## The constant-$A$ assumption in Storm's linearization

### Equation and conventions

A solid fills the half-space $x>0$ and conducts heat along $x$:

$$C(T)\,\frac{\partial T}{\partial t}=\frac{\partial}{\partial x}\left(k(T)\,\frac{\partial T}{\partial x}\right).$$

Here $C$ is the heat capacity per volume and $k$ the thermal conductivity, both positive smooth functions of $T$. The solid starts at the uniform temperature $T_0$. From $t=0$ on, its surface is held at $T_s>T_0$. The heat flux into the solid is $q(t)=-k\,\partial_xT$ at $x=0$. Define

$$Q=\int_{T_0}^{T}\sqrt{kC}\,dT',\qquad s=\sqrt{C/k},\qquad A=\frac{1}{\sqrt{kC}}\frac{d\ln s}{dT}=\frac{d\ln s}{dQ}.$$

The initial state has $Q=0$, and the surface has the fixed value $Q_s$. Since $C\,\partial_tT=s\,\partial_tQ$ and $k\,\partial_xT=s^{-1}\partial_xQ$, the conduction equation becomes

$$\partial_tQ=\frac1s\,\partial_x\left(\frac1s\,\partial_xQ\right).$$

Storm's condition is that $A$ does not depend on temperature. Then $s=s_0e^{AQ}$, and the diffusivity is $k/C=s^{-2}=s_0^{-2}e^{-2AQ}$.

### Where the assumption enters

Replace $x$ by the variable

$$X(x,t)=\int_0^x s\,dx' .$$

At fixed time $s^{-1}\partial_x=\partial_X$, so the right side of the equation for $Q$ is $Q_{XX}$. At fixed $x$, $X$ itself changes with time. Because $\partial_ts=A\,s\,\partial_tQ$ and $s\,dx'=dX'$,

$$\left.\frac{\partial X}{\partial t}\right|_x=\int_0^X A(Q)\,Q_{XX}\,dX'.$$

The chain rule then gives, for any $A(Q)$,

$$Q_t+Q_X\int_0^X A(Q)\,Q_{XX}\,dX'=Q_{XX}. \tag{1}$$

This is where the assumption acts. If $A$ is constant, it leaves the integral, which becomes $A\,[Q_X-Q_X(0,t)]=A\,[Q_X+q(t)]$. The equation is then local apart from the surface flux:

$$Q_t+A\,Q_X^2+A\,q(t)\,Q_X=Q_{XX}.$$

The substitution $w=e^{-AQ}$ removes the quadratic term:

$$w_t+A\,q(t)\,w_X=w_{XX}.$$

With $Y=X-A\int_0^tq\,dt'$ this is the linear heat equation $w_t=w_{YY}$. The linearization thus uses a change of the space variable together with a change of the dependent variable. If $A$ varies, integration by parts leaves in the integral of (1) the additional term

$$-\int_0^X\frac{dA}{dQ}\,Q_X^2\,dX',$$

which depends on the whole profile between the surface and $X$.

### The surface step with constant $A$

The surface step has no length or time scale of its own, so $Q$ depends on $\xi=X/(2\sqrt t)$. Primes denote derivatives with respect to $\xi$. Equation (1) becomes

$$Q''=(-2\xi+v)\,Q',\qquad v(\xi)=\int_0^\xi A(Q)\,Q''\,d\xi'. \tag{2}$$

The flux is $q=g/\sqrt t$ with $Q'(0)=-2g$. For constant $A$, $v=A(Q'+2g)$, and $w=e^{-AQ}$ obeys

$$w''=-2(\xi-\beta)\,w',\qquad \beta=Ag.$$

The conditions are $w(0)=e^{-AQ_s}$, $w'(0)=2\beta\,w(0)$ and $w(\infty)=1$. Integrating twice gives

$$\sqrt\pi\,\beta\,e^{\beta^2}\operatorname{erfc}(-\beta)=e^{a}-1,\qquad a=AQ_s. \tag{3}$$

Measure the flux by $G=\sqrt\pi\,g/Q_s$, which equals 1 when $A=0$. Equation (3) supplies its value under Storm's condition, $G_S(a)=\sqrt\pi\,\beta/a$. Expanding (3) for small $a$ yields

$$G_S=1-c_A\,a+O(a^2),\qquad c_A=\frac2\pi-\frac12 .$$

### The first correction when $A$ varies

Now let $A$ depend on $Q$ and expand it about the initial state:

$$A(Q)=A_0+BQ+O(Q^2),\qquad B=\left.\frac{dA}{dQ}\right|_{Q=0}.$$

Write $Q=Q_s\theta(\xi)$. In (2), $A_0$ then appears in the combination $a=A_0Q_s$, and $B$ in the combination $p=BQ_s^2$. Products such as $ap$, and the contribution of the next Taylor coefficient of $A$, are of third order in $Q_s$. Through second order, therefore, the effect of $B$ can be found with $A_0=0$ and added to $G_S(a)$.

Integrating (2) twice gives

$$Q_s=2g\int_0^\infty e^{-\xi^2+V(\xi)}\,d\xi,\qquad V(\xi)=\int_0^\xi v\,d\xi'.$$

To first order in $V$,

$$G=1-\frac{2}{\sqrt\pi}\int_0^\infty e^{-\xi^2}\,V\,d\xi .$$

In $V$ the profile may be replaced by its form at $A=0$, $\theta=\operatorname{erfc}\xi$. Then $V''=p\,\operatorname{erfc}\xi\,(\operatorname{erfc}\xi)''$ with $V(0)=V'(0)=0$, and two integrations give

$$\frac{V}{p}=\frac{2\xi}{\sqrt\pi}+\frac{\operatorname{erfc}^2\xi-1}{2}-\sqrt{\frac2\pi}\;\xi\operatorname{erf}(\sqrt2\,\xi)+\frac{1-e^{-2\xi^2}}{\pi}.$$

The four terms, averaged with the weight $(2/\sqrt\pi)\,e^{-\xi^2}$, contribute in order

$$\frac2\pi,\qquad -\frac13,\qquad -\frac{2}{\sqrt3\,\pi},\qquad \frac1\pi\left(1-\frac1{\sqrt3}\right).$$

Their sum is the coefficient of the correction:

$$\boxed{\,G=G_S(A_0Q_s)-c_B\,BQ_s^2+O(Q_s^3),\qquad c_B=\frac{3-\sqrt3}{\pi}-\frac13\,}$$

Numerically, $c_B=$ 0.07027 and $c_A=$ 0.1366.

**A check in the original coordinate.** Let $y=s_0x/(2\sqrt t)$ and $\sigma=s/s_0$. The equation for $Q$ becomes, with primes now denoting $d/dy$,

$$\left(\frac{Q'}{\sigma}\right)'=-2y\,\sigma Q',\qquad Q_s=2g\int_0^\infty\sigma\,\exp\left(-2\int_0^y u\,\sigma^2du\right)dy .$$

For $A_0=0$, $\sigma=1+BQ^2/2$ to first order in $B$. Inserting $Q=Q_s\operatorname{erfc}y$ gives

$$c_B=\frac16-2\int_0^\infty u\,\operatorname{erfc}^3u\,du .$$

Numerical integration reproduces the closed form above. This route does not use the variable $X$, so it tests the nonlocal term in (1) as well.

### Choosing the constant

The correction can be absorbed into the linear theory. Use a constant $A_*=A(Q_*)$ in (3) in place of $A_0$. Its first-order effect is $-c_AA_*Q_s=-c_AA_0Q_s-c_ABQ_*Q_s+O(Q_s^3)$. This matches the boxed result through second order if

$$Q_*=\frac{c_B}{c_A}\,Q_s .$$

The ratio $c_B/c_A$ is 0.514. A constant $A$ taken at this fraction of the surface value of $Q$ gives the flux with an error of third order in $Q_s$, whereas the initial value $A_0$ leaves an error of second order.

### Size in a surface-heated semiconductor

Consider a model semiconductor wafer, treated as a half-space, whose surface is stepped from $T_0=$ 300 K to $T_s$. Its heat capacity per volume is constant, and its conductivity follows

$$k=k_0\left(\frac{T}{T_0}\right)^{-n}$$

with an assumed exponent $n=$ 1.3. With $e_0=\sqrt{k_0C}$, the definitions give

$$A=\frac{n}{2e_0T_0}\left(\frac{T}{T_0}\right)^{n/2-1},\qquad B=-\frac{n(2-n)}{4e_0^2T_0^2},$$

$$\frac{Q_s}{e_0T_0}=z=\frac{(T_s/T_0)^{1-n/2}-1}{1-n/2}\qquad(n\neq2).$$

Storm's condition holds in this model for $n=2$, where $B=0$. For $0<n<2$, $A$ falls on heating, and the correction raises the flux above the value found with $A_0$. The two parameters of the flux formula are

$$a=\frac{nz}{2},\qquad p=-\frac{n(2-n)z^2}{4}.$$

Neither contains $k_0$ or $C$, so the relative flux depends on $n$ and $T_s/T_0$.

| $T_s$ (K) | $a$ | $G_S(a)$ | $-c_Bp$ | $G_S-c_Bp$ |
|---|---|---|---|---|
| 330 | 0.0630 | 0.99148 | 1.50 × 10⁻⁴ | 0.99163 |
| 360 | 0.122 | 0.98361 | 5.67 × 10⁻⁴ | 0.98418 |
| 400 | 0.197 | 0.97396 | 0.00146 | 0.97543 |

For the step to 400 K, the leading correction is 0.146 percent of the reference flux $Q_s/\sqrt{\pi t}$. It is less than a tenth of $1-G_S$, the shift that Storm's solution with $A_0$ already contains.

An absolute flux requires the remaining parameters. With assumed values $k_0=$ 150 W/(m K) and $C=$ 1.7 × 10⁶ J/(m³ K), the corrected flux at $t=$ 0.001 s is 2.52 × 10⁷ W/m², of which the correction supplies 3.79 × 10⁴ W/m².

The rule for choosing the constant can be applied to the same step. The value $Q_*$ corresponds to the temperature

$$T_*=T_0\left[1+\left(1-\frac n2\right)\frac{c_B}{c_A}\,z\right]^{1/(1-n/2)},$$

which is 349 K. Equation (3) with $A(T_*)$ then gives $G=$ 0.97527, compared with 0.97543 from the explicit correction. The two values agree within one part in a thousand.

The plot below shows how far each method raises $G$ above Storm's value with $A_0$, as a function of $T_s$ at fixed $T_0=$ 300 K and $n=$ 1.3. The two curves nearly coincide for small steps and separate slowly as $T_s$ rises, with the constant $A(T_*)$ giving the slightly smaller increase.

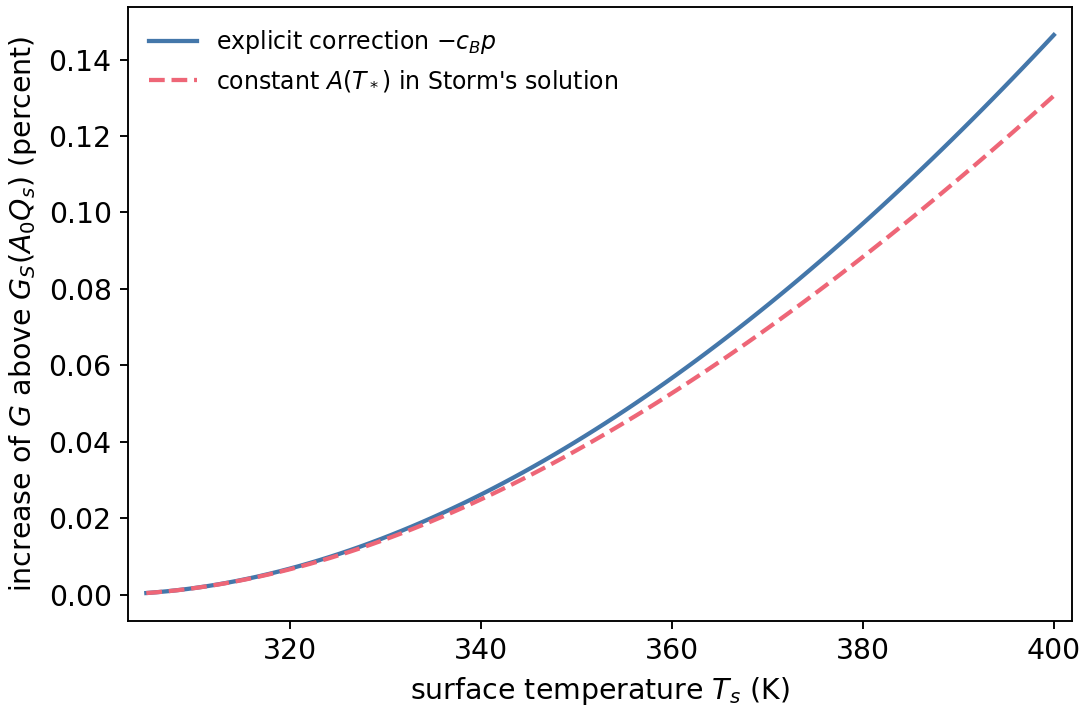

